\textbf{Lecturer.} Etch yield $Y$ means film atoms removed per incident ion. The ions arrive at normal incidence, and the neutral flux keeps the surface composition fixed. We build $Y(E)$ from the energy an ion of energy $E$ loses in elastic collisions.

\medskip
\textbf{Problem 1.} An ion transfers energy $T$ to a film atom with the cross section
\begin{equation}
d\sigma = C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\quad 0<m<1,
\label{eq:cross}
\end{equation}
where $\gamma=4M_1M_2/(M_1+M_2)^2$ for ion mass $M_1$ and atom mass $M_2$, and $C$ does not depend on energy. Find the nuclear stopping cross section $S_n=\int T\,d\sigma$, and evaluate it for $m=1/4$.

\textbf{Solution.}

\textbf{Student.} The factor $T^{-1-m}$ diverges at $T=0$. Why should the integral exist?

\textbf{Lecturer.} The weight $T$ turns the integrand into $T^{-m}$, which is integrable at zero for $m<1$:
\begin{equation}
S_n(E)=C E^{-m}\int_0^{\gamma E}T^{-m}\,dT=\frac{C\gamma^{1-m}}{1-m}\,E^{1-2m}.
\label{eq:stop}
\end{equation}
For $m=1/4$ this becomes
\begin{equation}
S_n(E)=\frac{4}{3}\,C\gamma^{3/4}\sqrt{E}.
\label{eq:stopquarter}
\end{equation}
The square root comes from the exponent $1-2m=1/2$. We take $m=1/4$ over the whole energy range used below.

\medskip
\textbf{Problem 2.} Sigmund's linear-cascade theory gives a yield $K S_n(E)/U$, with surface binding energy $U$ and a factor $K$ that we take as independent of energy. Add an energy-independent offset that makes the yield vanish at a threshold $E_{\rm th}>0$, and set the yield to zero below it.

\textbf{Solution.} Equation (\ref{eq:stopquarter}) gives $KS_n/U=A\sqrt{E}$. Subtracting a constant $b$ and demanding $A\sqrt{E_{\rm th}}-b=0$ fixes $b$. Hence
\begin{equation}
Y(E)=\left\{\begin{array}{ll}
A\left(\sqrt{E}-\sqrt{E_{\rm th}}\right), & E\ge E_{\rm th},\\
0, & E<E_{\rm th},
\end{array}\right.
\qquad A=\frac{4KC\gamma^{3/4}}{3U}.
\label{eq:yield}
\end{equation}

\textbf{Student.} The function $A\sqrt{E-E_{\rm th}}$ vanishes at threshold too. Why not use that?

\textbf{Lecturer.} It violates the premise of a constant offset: its difference from $A\sqrt{E}$ varies with energy. The two functions also start differently. Just above threshold, equation (\ref{eq:yield}) has the finite slope
\begin{equation}
\left.\frac{dY}{dE}\right|_{E_{\rm th}^+}=\frac{A}{2\sqrt{E_{\rm th}}},
\label{eq:slope}
\end{equation}
while the slope of $A\sqrt{E-E_{\rm th}}$ diverges there.

\textbf{Student.} So the threshold is put in by hand?

\textbf{Lecturer.} Yes. The stopping power supplies the square root, and the offset is a separate premise that supplies the threshold.

\medskip
\textbf{Problem 3.} The ion flux $\Gamma$ has the normalised energy distribution $f(E)$ at the wafer, with mean $\bar E$ and variance $\sigma^2$. The film contains $n$ removable atoms per volume. Write the etch rate. Then compare the mean yield with $Y(\bar E)$ when all ions exceed $E_{\rm th}$.

\textbf{Solution.} Each ion contributes the yield at its own energy, so the surface recedes at
\begin{equation}
R=\frac{\Gamma}{n}\langle Y\rangle,\qquad
\langle Y\rangle=\int_{E_{\rm th}}^{\infty}f(E)\,Y(E)\,dE.
\label{eq:rate}
\end{equation}

\textbf{Student.} Fast ions gain yield and slow ions lose it. Why don't the two cancel?

\textbf{Lecturer.} Compare $\sqrt{E}$ with its tangent at $\bar E$:
\begin{equation}
\sqrt{\bar E}+\frac{E-\bar E}{2\sqrt{\bar E}}-\sqrt{E}
=\frac{\left(\sqrt{E}-\sqrt{\bar E}\right)^2}{2\sqrt{\bar E}}.
\label{eq:tangent}
\end{equation}
Average over $f$. The linear term vanishes, and with all ions above threshold the offset cancels in the difference:
\begin{equation}
Y(\bar E)-\langle Y\rangle=\frac{A}{2\sqrt{\bar E}}
\left\langle\left(\sqrt{E}-\sqrt{\bar E}\right)^2\right\rangle\ge 0.
\label{eq:jensen}
\end{equation}
The mean yield lies below $Y(\bar E)$ unless all ions share one energy. For a narrow distribution, $\sqrt{E}-\sqrt{\bar E}\approx(E-\bar E)/(2\sqrt{\bar E})$, so to leading order
\begin{equation}
Y(\bar E)-\langle Y\rangle\approx\frac{A\sigma^2}{8\bar E^{3/2}}.
\label{eq:narrow}
\end{equation}

\textbf{Student.} Do I really need every ion above threshold?

\textbf{Lecturer.} Test it. Put half the ions at $E_{\rm th}/2$ and half at $3E_{\rm th}/2$. The mean energy is $E_{\rm th}$, so $Y(\bar E)=0$. The faster half still etches, so $\langle Y\rangle>0$ and the inequality is reversed. The kink at threshold spoils the concavity.

The yield in units of $A\sqrt{E_{\rm th}}$ is plotted against the mean energy, once with all ions at $\bar E$ and once with half at $\bar E-E_{\rm th}/2$ and half at $\bar E+E_{\rm th}/2$. At $\bar E=E_{\rm th}$ only the split distribution etches. The curves cross at $\bar E/E_{\rm th}=$ 1.42, and beyond that the mean yield lies below $Y(\bar E)$.

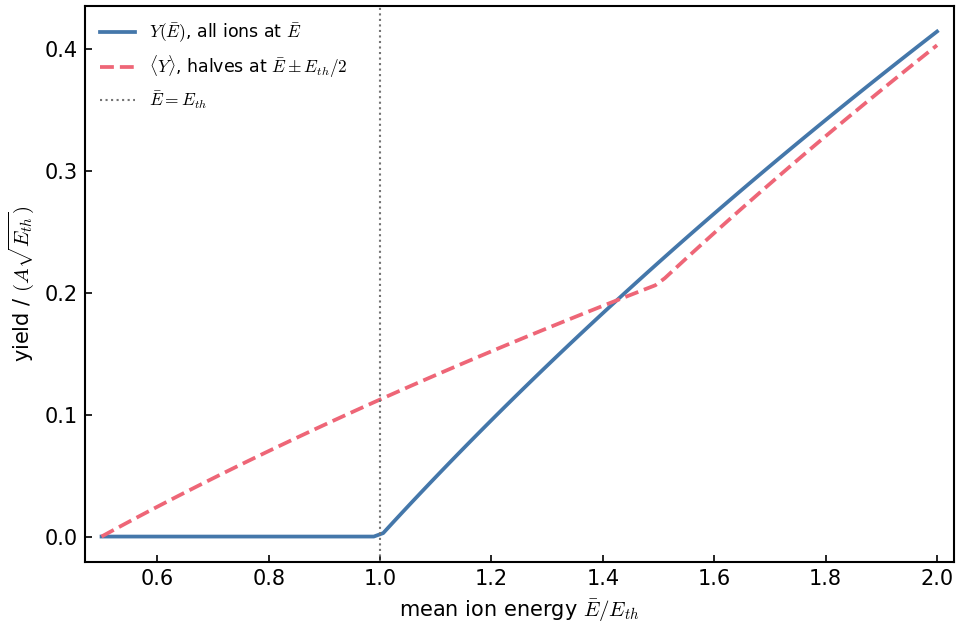

\medskip
\textbf{Problem 4.} A singly charged ion of mass $M$ starts from rest and crosses a collisionless sheath of fixed width $s$. The field is uniform in space, and the voltage drop is $V_0(1+r\sin\omega t)$ with $0<r<1$. Find the impact energy to first order in
\begin{equation}
\varepsilon=\frac{v_0}{\omega s},\qquad v_0=\sqrt{\frac{2eV_0}{M}},
\label{eq:epsilon}
\end{equation}
where $e$ is the elementary charge.

\textbf{Solution.} Let $\theta=\omega t$, $u=v/v_0$ and $X=x/s$. Newton's law becomes
\begin{equation}
\frac{du}{d\theta}=\frac{\varepsilon}{2}(1+r\sin\theta),\qquad
\frac{dX}{d\theta}=\varepsilon u.
\label{eq:motion}
\end{equation}
Let the ion enter at phase $\theta_0$ and land at $\theta_f=\theta_0+q$. Integrating once gives
\begin{equation}
u_f=\frac{\varepsilon}{2}\left(q+r\cos\theta_0-r\cos\theta_f\right).
\label{eq:speed}
\end{equation}
Integrating again and setting $X=1$ gives
\begin{equation}
\frac{\varepsilon^2}{2}\left[\frac{q^2}{2}+rq\cos\theta_0
-r(\sin\theta_f-\sin\theta_0)\right]=1.
\label{eq:landing}
\end{equation}
Completing the square yields
\begin{equation}
(q+r\cos\theta_0)^2=\frac{4}{\varepsilon^2}+B,\qquad
B=r^2\cos^2\theta_0+2r(\sin\theta_f-\sin\theta_0).
\label{eq:square}
\end{equation}
The force stays below twice its mean, so $q>\sqrt{2}/\varepsilon$. For $\varepsilon<1$ this exceeds $r$, and the positive root applies:
\begin{equation}
u_f=\sqrt{1+\frac{\varepsilon^2B}{4}}-\frac{\varepsilon r}{2}\cos\theta_f.
\label{eq:impact}
\end{equation}
Since $|B|\le r^2+4r<5$, the root differs from 1 at second order in $\varepsilon$. The impact energy $eV_0u_f^2$ is therefore
\begin{equation}
E\approx eV_0-\Delta\cos\theta_f,\qquad
\Delta=\varepsilon r\,eV_0=\frac{r\,eV_0}{\omega s}\sqrt{\frac{2eV_0}{M}}.
\label{eq:width}
\end{equation}

\textbf{Student.} The entry phase has dropped out. Does that make all landing phases equally likely?

\textbf{Lecturer.} No, that needs a premise about the flux. I prescribe a landing rate that is constant in time. To leading order $\theta_f=\theta_0+2/\varepsilon-r\cos\theta_0$, so the matching entry rate is proportional to
\begin{equation}
\frac{d\theta_f}{d\theta_0}=1+r\sin\theta_0.
\label{eq:entry}
\end{equation}
This is positive for $r<1$, so such an entry flux exists. With uniform landing phases, equation (\ref{eq:width}) gives $\bar E=eV_0$ and $\sigma^2=\Delta^2/2$.

\medskip
\textbf{Problem 5.} Apply the result to a model film etched under a 60 MHz bias. The mean sheath drop is 200 V and the ion mass is 40 amu. Assumed parameters are a sheath width of 2 mm, a modulation $r=$ 0.8, a threshold of 25 eV, a yield coefficient $A=$ 0.1 eV$^{-1/2}$, an ion flux of 100 nm$^{-2}$ s$^{-1}$ and a removable-atom density of 50 nm$^{-3}$. Find the energy spread, the etch rate and the relative yield lost to the spread.

\textbf{Solution.} The speed scale is $v_0=$ 31.1 km/s, which gives $\varepsilon=$ 0.0412. Equation (\ref{eq:width}) then gives $\Delta=$ 6.59 eV. The first-order distribution runs from 193.4 eV to 206.6 eV, entirely above threshold, so equation (\ref{eq:jensen}) applies.

At the mean energy the yield is
\begin{equation}
Y(eV_0)=A\left(\sqrt{eV_0}-\sqrt{E_{\rm th}}\right),
\label{eq:meanyield}
\end{equation}
which equals 0.914 atoms per ion. Inserting $\sigma^2=\Delta^2/2$ in equation (\ref{eq:narrow}) and dividing by this yield gives the relative loss
\begin{equation}
\delta=\frac{Y(eV_0)-\langle Y\rangle}{Y(eV_0)}
\approx\frac{\varepsilon^2r^2}{16\left(1-\sqrt{E_{\rm th}/(eV_0)}\right)}.
\label{eq:loss}
\end{equation}
Its value is 105 parts per million. The etch rate is
\begin{equation}
R=\frac{\Gamma}{n}\,Y(eV_0)(1-\delta),
\label{eq:finalrate}
\end{equation}
or 1.83 nm/s for this model film.

\textbf{Student.} You dropped second-order terms in the energy, yet $\delta$ is itself second order. Isn't that inconsistent?

\textbf{Lecturer.} A second-order shift of the mean energy moves $Y(\bar E)$ and $\langle Y\rangle$ together. Their difference depends on the variance, whose leading term is $\Delta^2/2$; the dropped terms change the variance from third order on. So the leading term of $\delta$ stands, provided $Y(\bar E)$ is taken at the true mean. The rate quoted above belongs to the first-order distribution.

\textbf{Student.} Then what does the bias frequency buy me?

\textbf{Lecturer.} Hold $V_0$, $s$, $M$, $r$ and $E_{\rm th}$ fixed. Then $\Delta$ falls as $1/\omega$, and the leading loss falls as $1/\omega^2$. Doubling the frequency halves the energy spread and quarters the loss, while the yield approaches $A(\sqrt{eV_0}-\sqrt{E_{\rm th}})$.